# The half-filled extended Hubbard chain at weak coupling

**1. The premises.** Take

$$H=-t\sum_{j\sigma}\left(c^\dagger_{j\sigma}c_{j+1,\sigma}+\text{h.c.}\right)+U\sum_j n_{j\uparrow}n_{j\downarrow}+U_1\sum_j n_jn_{j+1},$$

with $t>0$, one electron per site, zero temperature, and the lattice constant and $\hbar$ set to 1. The band $\varepsilon_k=-2t\cos k$ has the Fermi points $R=\pi/2$ and $L=-\pi/2$, with velocity $v_F=2t$. Four further premises are used:

- The couplings are small compared with $2\pi t$.
- Near the Fermi points the marginal couplings are kept and renormalised at one loop.
- A coupling that grows without bound pins its boson field at a minimum of its cosine and opens a gap.
- A phase without long-range order is named after its fastest-growing susceptibility.

CDW, SDW and BOW denote the staggered charge-density, spin-density and bond-order waves.

**2. Why $U_1$ enters with both signs.** On $N$ sites the interaction is

$$\frac1{2N}\sum\Gamma(k_1,k_2,k_3)\,c^\dagger_{k_3\sigma}c^\dagger_{k_4\sigma'}c_{k_2\sigma'}c_{k_1\sigma},$$

summed over spins and three momenta, with $k_4=k_1+k_2-k_3$ modulo $2\pi$. The bare vertex is $\Gamma=u(k_3-k_1)$, where $u(q)=U+2U_1\cos q$. The equal-spin part of $U$ cancels by anticommutation. Placing the momenta on the Fermi points gives

$$\begin{aligned}
g_1&=\Gamma(R,L,L)=U-2U_1&&\text{(backward)},\\
g_2&=\Gamma(R,L,R)=U+2U_1&&\text{(forward)},\\
g_3&=\Gamma(R,R,L)=U-2U_1&&\text{(umklapp)},
\end{aligned}$$

with equal values for the mirror processes. Umklapp is allowed because it changes the total momentum by $2\pi$. Both $g_1$ and $g_3$ transfer momentum $\pi$, so they coincide at first order. The amplitude $g_4=\Gamma(R,R,R)$ acts within one branch and shifts the velocities. Define also

$$g_\rho=2g_2-g_1=U+6U_1.$$

**3. The second-order vertex on the lattice.** Integrate out the states farther than $\Lambda$ from both Fermi points, a range marked by a prime. With Fermi occupations $f_k$, the particle–particle and particle–hole loops at zero external frequency are

$$\Pi(k,p)=\frac{1-f_k-f_{p-k}}{\varepsilon_k+\varepsilon_{p-k}},\qquad \chi(k,q)=\frac{f_k-f_{k+q}}{\varepsilon_{k+q}-\varepsilon_k}.$$

Put $p=k_1+k_2$, $q=k_3-k_1$ and $q'=k_2-k_3$. The Feynman rules for a spin-independent interaction give

$$\begin{aligned}
\delta\Gamma=\int'\frac{dk}{2\pi}\Big\{&-\Pi(k,p)\,\Gamma(k_1,k_2,k)\,\Gamma(k,p-k,k_3)\\
&+\chi(k,q')\,\Gamma(k_1,k+q',k)\,\Gamma(k,k_2,k_3)\\
&+\chi(k,q)\big[-2\,\Gamma(k_1,k+q,k_3)\,\Gamma(k,k_2,k+q)\\
&\qquad+\Gamma(k_1,k+q,k)\,\Gamma(k,k_2,k+q)\\
&\qquad+\Gamma(k_1,k+q,k_3)\,\Gamma(k,k_2,k_4)\big]\Big\}.
\end{aligned}\tag{1}$$

The first line is the ladder and the second the crossed ladder. The bracket is the direct channel: a bubble, whose factor $-2$ comes from the closed fermion loop and its spin sum, and two vertex corrections.

For external momenta at the Fermi points, $p$, $q$ and $q'$ are $0$ or $\pi$. Since $\varepsilon_{-k}=\varepsilon_k$ and $\varepsilon_{k+\pi}=-\varepsilon_k$,

$$\Pi(k,0)=\chi(k,\pi)=w(k)=\frac1{4t\lvert\cos k\rvert}.$$

The other two loops, $\Pi(k,\pi)$ and $\chi(k,0)$, reduce to $-\partial f/\partial\varepsilon$, which vanishes in the primed range. With $s=\sin k$ one has $u(k\mp\pi/2)=U\pm2U_1s$, and the factors multiplying $w$ are:

| | ladder | crossed | direct |
|---|---|---|---|
| $g_1$ | $-(U^2-4U_1^2s^2)$ | $0$ | $4U_1(U-2U_1)(1+s)$ |
| $g_2$ | $-(U+2U_1s)^2$ | $(U+2U_1s)^2$ | $0$ |
| $g_3$ | $0$ | $U^2-4U_1^2s^2$ | $4U_1(U-2U_1)$ |

Terms odd in $s$ integrate to zero. The primed range consists of four equivalent pieces, on each of which the distance $\kappa$ from the nearer Fermi point runs from $\Lambda$ to $\pi/2$ and $\lvert\cos k\rvert=\sin\kappa$. With $\ell=\ln\cot(\Lambda/2)$ this gives

$$\int'\frac{dk}{2\pi}\,w=\frac{\ell}{2\pi t},\qquad\int'\frac{dk}{2\pi}\,w\,s^2=\frac{\ell-\cos\Lambda}{2\pi t}.$$

Summing each row leaves $g_2=U+2U_1$ unchanged and yields

$$\begin{aligned}
g_1&=U-2U_1-\frac{(U-2U_1)^2}{2\pi t}\,\ell-\frac{2U_1^2}{\pi t}\cos\Lambda,\\
g_3&=U-2U_1+\frac{(U-2U_1)(U+6U_1)}{2\pi t}\,\ell+\frac{2U_1^2}{\pi t}\cos\Lambda.
\end{aligned}\tag{2}$$

**4. From logarithms to flow equations.** For $\Lambda\ll1$, shrink the window further and use the running couplings in (1). Each Fermi point supplies the weight $d\ell/(4\pi t)$. The loop momentum is now $R$ or $L$, so the products of vertices become products of the matrices

$$P=\begin{pmatrix}g_2&g_1\\g_1&g_2\end{pmatrix},\quad D=\begin{pmatrix}g_1&g_3\\g_3&g_1\end{pmatrix},\quad X=\begin{pmatrix}g_2&g_3\\g_3&g_2\end{pmatrix}.$$

Here $P$ acts on the pair states $(R,L)$ and $(L,R)$. The matrices $D$ and $X$ are the direct and exchange vertices between the two particle–hole states of momentum $\pi$. The bracket in (1) becomes $W=-2D^2+XD+DX$, and

$$\begin{aligned}
4\pi t\,dg_1/d\ell&=-(P^2)_{12}+W_{11}=-2g_1^2,\\
4\pi t\,dg_2/d\ell&=-(P^2)_{11}+(X^2)_{11}=g_3^2-g_1^2,\\
4\pi t\,dg_3/d\ell&=(X^2)_{12}+W_{12}=2g_3(2g_2-g_1).
\end{aligned}$$

In the combination $2g_2-g_1$ the terms in $g_1^2$ cancel. For $y_i=g_i/(2\pi t)$ the flow therefore separates into a spin equation and two charge equations:

$$\frac{dy_1}{d\ell}=-y_1^2,\qquad\frac{dy_\rho}{d\ell}=y_3^2,\qquad\frac{dy_3}{d\ell}=y_\rho y_3.\tag{3}$$

With the first-order couplings as initial values $y_i^0$ at $\ell=0$, these equations reproduce the terms linear in $\ell$ in (2).

**5. Where the gap conditions come from.** The spin equation has the solution

$$y_1=\frac{y_1^0}{1+y_1^0\ell}.$$

For $y_1^0>0$ it decays to zero. For $y_1^0<0$ it diverges at $\ell_s=1/\lvert y_1^0\rvert$, and a spin gap opens.

The charge equations conserve $C=y_\rho^2-y_3^2$, so $dy_\rho/d\ell=y_\rho^2-C$. They also preserve the sign of $y_3=y_3^0\exp\int y_\rho\,d\ell$. There are three cases.

- If $y_3^0=0$, nothing flows.
- If $y_\rho^0\le-\lvert y_3^0\rvert$, then $C\ge0$, and $y_\rho$ tends to the fixed point $-\sqrt C$ while $y_3$ tends to zero.
- Otherwise either $C<0$ or $y_\rho^0>\sqrt C$. Then $y^2-C$ has no zero at or above $y_\rho^0$, and the flow diverges at the finite value $\ell_c=\int_{y_\rho^0}^\infty dy/(y^2-C)$.

For $C<0$ the integral is

$$\ell_c=\frac{\arccos\left(y_\rho^0/\lvert y_3^0\rvert\right)}{\sqrt{-C}}.\tag{4}$$

In terms of the initial couplings, the conditions are

$$\text{spin gap: } g_1<0;\qquad\text{charge gap: } g_\rho>-\lvert g_3\rvert\ \text{ and }\ g_3\ne0.\tag{5}$$

The window edge lies at the energy $2t\sin\Lambda\simeq4te^{-\ell}$. Hence $\ell_s$ and $\ell_c$ give $\ln(t/\Delta)$ for the respective gap $\Delta$ to leading order.

**6. Which sign selects which order.** Write $c_{j\sigma}=i^j\psi_{R\sigma}+(-i)^j\psi_{L\sigma}$ with slowly varying fields, and let $B_\sigma=\psi^\dagger_{R\sigma}\psi_{L\sigma}$. The staggered part of $n_{j\sigma}$ is $(-1)^j(B_\sigma+B_\sigma^\dagger)$. That of the bond operator $c^\dagger_{j\sigma}c_{j+1,\sigma}+\text{h.c.}$ is $-2i(-1)^j(B_\sigma-B_\sigma^\dagger)$.

The bosonisation identity gives $B_{\uparrow,\downarrow}=b\,e^{i(\phi_c\pm\phi_s)}$. The cutoff constant $b$ is taken positive, and the Klein factors are absorbed in the origins of the charge field $\phi_c$ and the spin field $\phi_s$. The opposite-spin backward and umklapp terms become

$$g_1B_\uparrow B_\downarrow^\dagger+g_3B_\uparrow B_\downarrow+\text{h.c.}=2b^2\left(g_1\cos2\phi_s+g_3\cos2\phi_c\right).$$

A spin gap thus pins $\phi_s=0$ modulo $\pi$. A charge gap pins $\phi_c=0$ for $g_3<0$ and $\phi_c=\pi/2$ for $g_3>0$, also modulo $\pi$. Adding or subtracting the two spin species gives

$$O_{\rm CDW}\propto\cos\phi_c\cos\phi_s,\quad O_{\rm BOW}\propto\sin\phi_c\cos\phi_s,\quad O^z_{\rm SDW}\propto\sin\phi_c\sin\phi_s.$$

For pairs, anticommutation gives $(\psi_{R\uparrow}\psi_{L\downarrow})^\dagger\psi_{R\downarrow}\psi_{L\uparrow}=-B_\uparrow B_\downarrow^\dagger$, which fixes the relative phase of the two products. The singlet and triplet operators $\psi_{R\uparrow}\psi_{L\downarrow}\mp\psi_{R\downarrow}\psi_{L\uparrow}$ are then

$$O_{\rm S}\propto e^{i\theta_c}\cos\phi_s,\qquad O_{\rm T}\propto e^{i\theta_c}\sin\phi_s,$$

where $\theta_c$ is dual to $\phi_c$. Pinning $\phi_c$ makes both pair correlations decay exponentially. Pinning $\phi_s=0$ suppresses the SDW and the triplet.

**7. Why pairing wins for $g_\rho<-\lvert g_3\rvert$.** The equal-spin backward term is the exchange partner of the forward term. The charge densities of the two branches therefore have the energy density

$$\frac{\pi v_F}{2}\left(\rho_R^2+\rho_L^2\right)+\frac{g_\rho}{2}\rho_R\rho_L.$$

The stiffnesses of $\rho_R-\rho_L$ and $\rho_R+\rho_L$ are in the ratio $(2-y_\rho)/(2+y_\rho)$. Its square root is the Luttinger parameter, $K=1-y_\rho/2$ to first order. In this Gaussian theory the correlations of $e^{i\phi_c}$ and $e^{i\theta_c}$ fall with distance $r$ as $r^{-K}$ and $r^{-1/K}$. For $g_\rho<-\lvert g_3\rvert$ the fixed point has

$$K^*=1+\tfrac12\sqrt C>1,\tag{6}$$

so pair correlations decay more slowly than those of the density waves.

**8. How a vanishing coupling breaks a tie.** For $g_1>0$ the flow ends at $y_1=0$, where $\cos\phi_s$ and $\sin\phi_s$ have the same power law. The choice between SDW and BOW, or between triplet and singlet, is made on the way there.

A source $z$ coupled to an order parameter is dressed by the same loops as the couplings, so $4\pi t\,dz/d\ell=Mz$. The kernel $M$ is $-P$ for pairs, $X$ for spin, and $X-2D$ for charge, where the bubble contributes. The eigenvector $(1,1)$ describes singlet or site order, and $(1,-1)$ triplet or bond order. The eigenvalues are

| singlet | triplet | BOW | SDW |
|---|---|---|---|
| $-g_2-g_1$ | $-g_2+g_1$ | $g_2+g_3-2g_1$ | $g_2+g_3$ |

Both differences equal $2g_1$. For equal initial sources,

$$\frac{z_{\rm T}}{z_{\rm S}}=\frac{z_{\rm SDW}}{z_{\rm BOW}}=\exp\int_0^\ell y_1\,d\ell'=1+y_1^0\ell.$$

Each shell adds a term proportional to $z^2d\ell$ to the susceptibility, so the triplet and the SDW prevail when the spin sector is gapless.

**9. The first-order diagram.** For $U>2U_1$ the spin sector is gapless and $g_3>0$. The charge condition in (5) reads $g_\rho+g_3=2U+4U_1>0$. For $U<2U_1$ the spin sector is gapped and $g_3<0$, and the condition reads $g_\rho-g_3=8U_1>0$. The preceding three notes then give:

| region | spin gap | charge gap | phase |
|---|---|---|---|
| $U>2\lvert U_1\rvert$ | no | yes | SDW, power law |
| $U_1>0,\ U<2U_1$ | yes | yes | CDW, long-range |
| $U_1<0,\ U<2U_1$ | yes | no | singlet pairing, power law |
| $U_1<0,\ \lvert U\rvert<-2U_1$ | no | no | triplet pairing, power law |

The boundaries are four rays from the origin:

- SDW–CDW at $U=2U_1>0$;
- CDW–singlet at $U_1=0$, $U<0$;
- singlet–triplet at $U=2U_1<0$;
- triplet–SDW at $U=-2U_1>0$.

**10. Why the line $U=2U_1$ splits.** On this line $g_1$ and $g_3$ both vanish at first order, so the second order decides their signs. Choose $\Lambda\ll1$ with $\lvert U_1\rvert\ell\ll t$, and let $x=U-2U_1$ be of order $U_1^2/t$. The terms containing $\ell$ in (2) are then of third or higher order, and

$$g_1=x-\delta,\qquad g_3=x+\delta,\qquad\delta=\frac{2U_1^2}{\pi t}.\tag{7}$$

The flow (3) preserves both zeros. The loops $-\partial f/\partial\varepsilon$ inside the window add terms proportional to $g_1g_4$ and $g_3g_4$ respectively, which vanish at the same places. The first-order self-energy is a constant, absorbed in the chemical potential, plus $-(2U_1/\pi)\cos k$. It rescales $t$ and so changes (7) at third order.

For $U_1>0$ one has $g_\rho\simeq8U_1>0$, and the charge sector is gapped unless $g_3=0$. In the strip

$$\lvert U-2U_1\rvert<\frac{2U_1^2}{\pi t}$$

the signs are $g_1<0$ and $g_3>0$. The fields are pinned at $\phi_s=0$ and $\phi_c=\pi/2$, where $O_{\rm BOW}$ has a nonzero mean. A bond-order phase therefore lies between the SDW and the CDW. Its spin gap closes at the SDW edge $x=\delta$, and its charge gap closes at the CDW edge $x=-\delta$.

For $U_1<0$ one has $g_\rho\simeq8U_1<-\lvert g_3\rvert$, so the charge sector is gapless for either sign of $g_3$. A single singlet–triplet boundary remains, shifted to $x=\delta$.

**11. Two nearby points in different phases.** Take $U/t$ = −1 with $U_1/t$ = 0.1 or −0.1. The first-order couplings and the spin scale are:

| $U_1/t$ | $g_1/t=g_3/t$ | $g_\rho/t$ | $y_1^0=y_3^0$ | $y_\rho^0$ | $\ell_s$ |
|---|---|---|---|---|---|
| 0.1 | -1.2 | -0.4 | −0.191 | −0.0637 | 5.24 |
| −0.1 | -0.8 | -1.6 | −0.127 | −0.255 | 7.85 |

Both points have $g_1<0$ and hence a spin gap. The second-order constant is $\delta/t$ = 0.00637 at both. It is less than a hundredth of $\lvert g_1\rvert/t$ and cancels in $g_\rho-g_3$, so it changes neither assignment below.

For the repulsive $U_1$, $g_\rho$ is negative but exceeds $-\lvert g_3\rvert$. Here $\sqrt{-C}$ = 0.180, and $y_\rho$ passes through zero and diverges, by (4), at $\ell_c$ = 10.6. This exceeds $\ell_s$, so the charge gap has the lower energy scale. Since $g_3<0$, both fields are pinned at zero and the ground state is a CDW.

For the attractive $U_1$, $g_\rho<-\lvert g_3\rvert$ and the umklapp coupling flows to zero. Here $\sqrt C$ = 0.221, and (6) gives $K^*$ = 1.11. With $\phi_s$ pinned, the singlet correlation decays with the exponent $1/K^*$ = 0.90 and the CDW correlation with the exponent 1.11. The chain is in the spin-gapped singlet-pairing phase.

The spin and charge sectors are compared in the figure through their inverse scales $1/\ell_s=\lvert y_1^0\rvert$ and $1/\ell_c$ from (4), plotted against $U_1/t$ at $U/t$ = −1 with first-order couplings; a value of zero means no gap. The spin scale passes smoothly through $U_1=0$, whereas $1/\ell_c$ vanishes for $U_1\le0$ and rises as $\sqrt{U_1}$ beyond, staying below $1/\ell_s$ over the range shown. The two marked points thus lie on opposite sides of the singlet–CDW boundary, where only the charge gap opens.

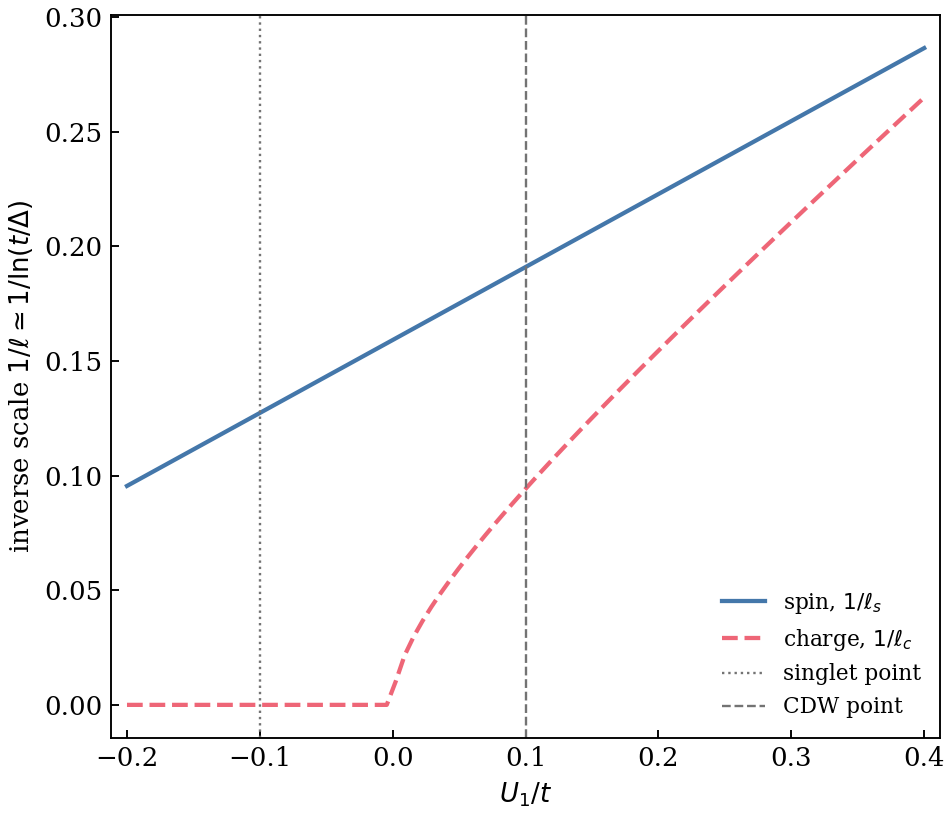

